\noindent\textbf{Student.} Take the steady state of a continuous-time Markov jump process with finitely many states and local detailed balance. Let a current have mean $J\neq0$ and noise $S$, the rate at which the variance of the transferred quantity grows. The thermodynamic uncertainty relation says that
\begin{equation}\label{eq:tur}
\mathcal Q\equiv\frac{\sigma S}{k_BJ^2}\ge 2 ,
\end{equation}
where $\sigma$ is the entropy production rate. How can a coherent conductor get below a bound that is a theorem?

\medskip\noindent\textbf{Lecturer.} By satisfying different premises. Two reservoirs have the same temperature $T$ and chemical potentials $\mu_{L,R}=\mu\pm eV/2$, with $e>0$ and $V>0$. Between them, non-interacting electrons scatter elastically and coherently in one spin-degenerate channel. Its transmission probability $\mathcal T$ may depend on the energy $E$ but not on the bias, and energy integrals run over the whole real line. If $N$ is the net number of electrons passing from left to right in a time $t$, then $J=e\langle N\rangle/t$ and $S=e^2\,\mathrm{Var}(N)/t$ as $t\to\infty$. Each transfer leaves a net heat $eV$ in the reservoirs, so $\sigma=JV/T$. Put $u=(E-\mu)/k_BT$, $x=eV/k_BT$ and $f(u)=1/(\mathrm e^u+1)$. The occupations are $f_{L,R}=f(u\mp x/2)$, and their difference is
\begin{equation}\label{eq:D}
D=f_L-f_R=\frac{\sinh(x/2)}{\cosh u+\cosh(x/2)} .
\end{equation}

\medskip\noindent\textbf{Student.} You have no jump rates. What do you compute the noise from?

\medskip\noindent\textbf{Lecturer.} From the Levitov--Lesovik counting formula, which holds under these premises. In a long time $t$, an energy interval $dE$ supplies $2t\,dE/h$ independent attempts, the 2 counting spin. An attempt moves one electron to the right with probability $p_+=\mathcal Tf_L(1-f_R)$, one to the left with probability $p_-=\mathcal Tf_R(1-f_L)$, and otherwise none. Its mean is $p_+-p_-=\mathcal TD$ and its variance is $p_++p_--\mathcal T^2D^2$. Adding the attempts gives
\begin{equation}\label{eq:JS}
J=\frac{2ek_BT}{h}\int\mathcal TD\,du ,\qquad
S=\frac{2e^2k_BT}{h}\int\left(p_++p_--\mathcal T^2D^2\right)du .
\end{equation}
Since $p_+=\mathrm e^xp_-$, we have $p_++p_-=\mathcal TD\coth(x/2)$. With $\mathcal Q=xS/(eJ)$ this yields the general statement
\begin{equation}\label{eq:general}
\mathcal Q=x\coth\frac x2-x\,\frac{\int\mathcal T^2D^2\,du}{\int\mathcal TD\,du} .
\end{equation}

\medskip\noindent\textbf{Student.} The first term exceeds 2, because $\tanh(x/2)<x/2$. Why should the second be large enough to matter?

\medskip\noindent\textbf{Lecturer.} Two independent Poisson streams with rates in the ratio $\mathrm e^x$ would give the first term alone. The second arises because the number of attempts is fixed and each carries at most one electron. To compare them, write $w=f(1-f)=-df/du$. Then $D=xw+O(x^3)$ and $x\coth(x/2)=2+x^2/6+O(x^4)$, so
\begin{equation}\label{eq:series}
\mathcal Q=2+c\,x^2+O(x^4),\qquad
c=\frac16-\frac{\int\mathcal T^2w^2\,du}{\int\mathcal Tw\,du} .
\end{equation}
Both terms depart from their zero-bias values at the same order, and the shape of $\mathcal T$ decides the sign of $c$.

\medskip\noindent\textbf{Student.} A truncated series leaves open what happens at a finite bias. Can you solve a case in closed form?

\medskip\noindent\textbf{Lecturer.} First remove the square of $D$. The sum $f_L(1-f_L)+f_R(1-f_R)$ equals $2\,\partial_xD$, and it also equals $f_L(1-f_R)+f_R(1-f_L)-D^2$. Hence $D^2=D\coth(x/2)-2\,\partial_xD$. With a prime for $d/dx$, Eq.~\eqref{eq:general} becomes
\begin{equation}\label{eq:In}
\mathcal Q=\left(1-\frac{I_2}{I_1}\right)x\coth\frac x2+\frac{2xI_2'}{I_1},\qquad
I_n(x)=\int\mathcal T^nD\,du .
\end{equation}
Now take a boxcar, a single window of full width $W=2ak_BT$ centred on $\mu$. Set $\mathcal T=\tau$ for $|u|<a$, with $0<\tau\le1$, and $\mathcal T=0$ outside. Then $I_n=\tau^nA$, where $A$ is the integral of $D$ over the window. Using $f(u)=\tfrac12-\tfrac12\tanh(u/2)$, you find
\begin{equation}\label{eq:A}
A=2\ln\frac{\cosh(a/2+x/4)}{\cosh(a/2-x/4)},\qquad
A'=\frac{\sinh a}{\cosh a+\cosh(x/2)} ,
\end{equation}
and therefore, at any bias,
\begin{equation}\label{eq:box}
\mathcal Q=(1-\tau)\,x\coth\frac x2+2\tau\,\frac{xA'}{A} .
\end{equation}

\medskip\noindent\textbf{Student.} Then let me model a gold atomic contact as one channel with an energy-independent transmission. That is the limit $a\to\infty$, where $A\to x$ and $A'\to1$. I get $J=2e^2\tau V/h$ and
\begin{equation}\label{eq:contact}
\mathcal Q=2+(1-\tau)\left(x\coth\frac x2-2\right)\ge2 .
\end{equation}
This conductor is coherent, and it obeys the bound at every bias.

\medskip\noindent\textbf{Lecturer.} It does, with equality at $\tau=1$, so coherence is not sufficient for a violation. But keep $\tau=1$ and make $a$ finite. Since $J$ is then proportional to $A$, Eq.~\eqref{eq:box} reads
\begin{equation}\label{eq:chord}
\mathcal Q=\frac{2xA'}{A}=2\,\frac{dJ/dV}{J/V} .
\end{equation}
By Eq.~\eqref{eq:A}, $A'$ decreases strictly for $x>0$, and $A$ vanishes at $x=0$. The area $A$ under the curve $A'$ therefore exceeds the rectangle $xA'$. Thus $\mathcal Q<2$ for every finite width and every positive bias. For a narrow window, $A/(2a)$ tends to the value of $D$ at $u=0$, which is $\tanh(x/4)$, and
\begin{equation}\label{eq:narrow}
\lim_{a\to0}\mathcal Q=\frac{x}{\sinh(x/2)}=2-\frac{x^2}{12}+O(x^4) .
\end{equation}

\medskip\noindent\textbf{Student.} In that limit the current vanishes. Perhaps a window that carries a finite current obeys the relation with some smaller constant in place of 2.

\medskip\noindent\textbf{Lecturer.} Hold $a$ fixed, keep $\tau=1$ and raise the bias. Then $A\to2a$, so the current tends to $2eW/h$. Meanwhile $A'$ decays as $\mathrm e^{-x/2}$, so $\mathcal Q\to0$, and no positive constant can replace the 2. Inside the window the left states fill and the right states empty, which sends $p_+$ to 1. The variance of an attempt then falls exponentially with the bias, while $\sigma$ grows linearly.

\medskip\noindent\textbf{Student.} You now have two routes to the coefficient $c$, the closed form and the general integrals. Do they agree?

\medskip\noindent\textbf{Lecturer.} Put $\theta=\tanh(a/2)$. Expanding Eq.~\eqref{eq:A} gives $A'=\theta[1-(1-\theta^2)x^2/16]+O(x^4)$. Integrating and dividing, we get $2xA'/A=2-(1-\theta^2)x^2/12+O(x^4)$. Equation~\eqref{eq:box} then has the quadratic coefficient
\begin{equation}\label{eq:cbox}
c=\frac{1-\tau}{6}-\frac{\tau(1-\theta^2)}{12}=\frac16-\frac{\tau(3-\theta^2)}{12} .
\end{equation}
For the other route substitute $y=\tanh(u/2)$, so that $w=(1-y^2)/4$ and $w\,du=dy/2$. This gives
\begin{equation}\label{eq:wint}
\int_{-a}^{a}w\,du=\theta ,\qquad
\int_{-a}^{a}w^2\,du=\frac{\theta(3-\theta^2)}{12} ,
\end{equation}
and Eq.~\eqref{eq:series} reproduces Eq.~\eqref{eq:cbox}. The coefficient is negative when $\tau>2/(3-\theta^2)$. That threshold rises from $2/3$ for a narrow window to 1 for your contact, where $c=(1-\tau)/6$.

\medskip\noindent\textbf{Student.} The threshold $2/3$ belongs to one shape and to small bias. Could another shape break the bound with a lower transmission?

\medskip\noindent\textbf{Lecturer.} Suppose $\mathcal T\le\tau_m$ at all energies. Equation~\eqref{eq:D} shows that $D\le\tanh(x/4)$, so $\mathcal T^2D^2\le\tau_m\tanh(x/4)\,\mathcal TD$. Inserting this in Eq.~\eqref{eq:general} gives
\begin{equation}\label{eq:floor}
\mathcal Q\ge x\coth\frac x2-\tau_m\,x\tanh\frac x4 .
\end{equation}
Because $\coth(x/2)-\tanh(x/4)=1/\sinh(x/2)$, the right side at $\tau_m=1$ is the value in Eq.~\eqref{eq:narrow}. At a given bias, no shape goes below the narrow unit window. For $\tau_m=2/3$, write $s=x/2$ and expand the hyperbolic functions in the numerator:
\begin{equation}\label{eq:twothirds}
\mathcal Q-2\ge\frac{2\,[\,s(\cosh s+2)-3\sinh s\,]}{3\sinh s}
=\frac{2}{3\sinh s}\sum_{n=2}^{\infty}\frac{(2n-2)\,s^{2n+1}}{(2n+1)!}>0 .
\end{equation}
A violation at any bias thus requires a transmission above $2/3$ at some energies.

\medskip\noindent\textbf{Student.} You postulated the window, sharp edges included. Does the violation survive if the transmission comes from a Hamiltonian?

\medskip\noindent\textbf{Lecturer.} One orbital is enough. Fix its energy at $\mu$ and couple it to both reservoirs by energy-independent tunnelling, each side contributing a decay rate $\Gamma/\hbar$. With $\gamma=\Gamma/k_BT$, the Breit--Wigner formula gives
\begin{equation}\label{eq:BW}
\mathcal T=\frac{\Gamma^2}{(E-\mu)^2+\Gamma^2}=\frac{\gamma^2}{u^2+\gamma^2} .
\end{equation}
Expand $f$ in partial fractions over its poles at $u=\pm i(2n+1)\pi$ and integrate term by term:
\begin{equation}\label{eq:I1}
I_1=\sum_{n=0}^{\infty}\frac{2\pi\gamma x}{[\gamma+(2n+1)\pi]^2+x^2/4}
=2\gamma\,\mathrm{Im}\,\psi(z),\qquad
z=\frac12+\frac{\gamma+ix/2}{2\pi} .
\end{equation}
Here $\psi$ is the digamma function, and $\psi^{(k)}$ will denote its $k$th derivative. The identity $\mathcal T^2=\mathcal T-(\gamma/2)\,\partial_\gamma\mathcal T$ supplies the remaining integrals:
\begin{align}
I_2&=\gamma\,\mathrm{Im}\left[\psi(z)-\frac{\gamma}{2\pi}\psi^{(1)}(z)\right],\label{eq:I2}\\
I_2'&=\frac{\gamma}{4\pi}\,\mathrm{Re}\left[\psi^{(1)}(z)-\frac{\gamma}{2\pi}\psi^{(2)}(z)\right].\label{eq:I2p}
\end{align}
With these, Eq.~\eqref{eq:In} is a closed form for the single level at any bias.

\medskip\noindent\textbf{Student.} I cannot read the sign of $\mathcal Q-2$ from polygamma functions. What are the numbers?

\medskip\noindent\textbf{Lecturer.} Take $T=4$~K and $V=0.5$~mV, so that $x=1.451$. For the model gold contact assume $\tau=0.9$. Treat the window and the level as model energy filters in a semiconductor channel. For the window assume $W=0.4$~meV, which makes $a=0.580$, and assume heights of 1, 0.9 and 0.6. For the level assume $\Gamma=0.1$~meV or $\Gamma=2$~meV. The results belong to these models. The column $\mathcal Q$ comes from the closed forms. The last column is the general expansion \eqref{eq:series}, with its integrals evaluated numerically for the level.

\begin{center}
\begin{tabular}{lccc}
\hline
Model & $J$ (nA) & $\mathcal Q$ & $2+cx^2$\\
\hline
Contact, $\tau=0.9$ & 34.9 & 2.0339 & 2.0351\\
Window, $\tau=1$ & 10.5 & 1.8467 & 1.8386\\
Window, $\tau=0.9$ & 9.46 & 1.8959 & 1.8898\\
Window, $\tau=0.6$ & 6.31 & 2.0436 & 2.0434\\
Level, $\Gamma=0.1$ meV & 7.34 & 2.0566 & 2.0548\\
Level, $\Gamma=2$ meV & 35.7 & 1.9970 & 1.9964\\
\hline
\end{tabular}
\end{center}

In each row the expansion falls on the same side of 2 as the closed form. Every value of $\mathcal Q$ lies above the floor $x/\sinh(x/2)=1.8348$. Setting Eq.~\eqref{eq:box} equal to 2 shows that this window violates the bound at this bias for $\tau>0.689$, compared with the small-bias threshold $2/(3-\theta^2)=0.685$.

The closed forms hold at any bias, so we can plot $\mathcal Q$ against $V$ for the six conductors of the table, keeping $T=4$~K and the window width $W=0.4$~meV. Over the range shown, the windows of height 1 and 0.9 fall well below 2, while the contact, the window of height 0.6 and the narrow level rise above it. The broad level dips only slightly below 2 and returns above it as the bias grows.

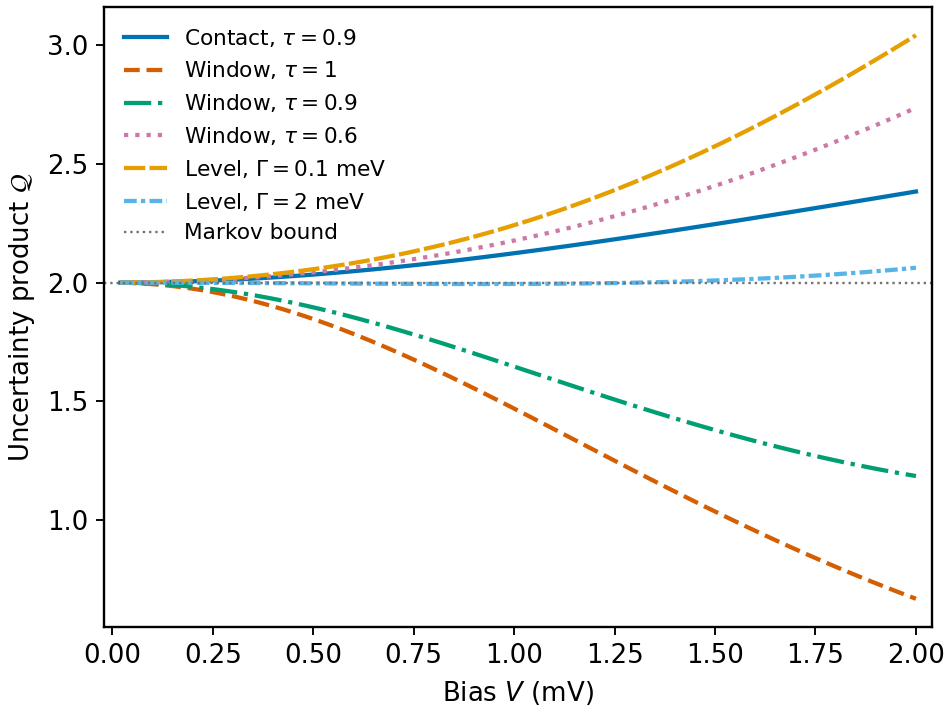

\medskip\noindent\textbf{Student.} The last two rows look reversed. Both levels transmit perfectly at resonance, and a narrow unit window gave the lowest $\mathcal Q$. Why does the narrow level obey the bound while the broad one breaks it?

\medskip\noindent\textbf{Lecturer.} A Lorentzian keeps its partly transmitting flanks however narrow it is. As $\gamma\to0$, the factor $w$ tends to $1/4$ across the resonance, while $\int\mathcal T\,du=\pi\gamma$ and $\int\mathcal T^2\,du=\pi\gamma/2$. Hence $c\to1/6-1/8=1/24$, the value for a narrow window of height $1/2$, which is below the threshold. For a broad level, insert $\mathcal T=1-u^2/\gamma^2+O(\gamma^{-4})$ in Eq.~\eqref{eq:series}. Equation~\eqref{eq:wint} at $\theta=1$ gives $\int w\,du=1$ and $\int w^2\,du=1/6$. The Sommerfeld integral $\int u^2w\,du=\pi^2/3$, together with $6w^2=w-d^2w/du^2$, gives $\int u^2w^2\,du=(\pi^2-6)/18$. Then
\begin{equation}\label{eq:broad}
c=\frac{1}{\gamma^2}\left(\frac{\pi^2-6}{9}-\frac{\pi^2}{18}\right)+O(\gamma^{-4})
=-\frac{12-\pi^2}{18\,\gamma^2}+O(\gamma^{-4}) .
\end{equation}
This is negative for large $\gamma$, since $\pi^2<12$. The level removes a larger fraction from $\int\mathcal Tw\,du$ than from $\int\mathcal T^2w^2\,du$, because $w$ reaches farther into the flanks than $w^2$ does. As $\gamma\to\infty$, $c$ approaches zero from below, and we recover your contact with $\tau=1$.

\medskip\noindent\textbf{Student.} So the contact and the window of the same height $\tau=0.9$ fall on opposite sides of 2 because of the energy dependence of $\mathcal T$. What follows for the theorem I started from?

\medskip\noindent\textbf{Lecturer.} It holds under its own premises, and so it becomes a test of them. For the three conductors in the table with $\mathcal Q<2$, no steady Markov jump process with finitely many states and local detailed balance can reproduce $J$, $S$ and $\sigma$ together.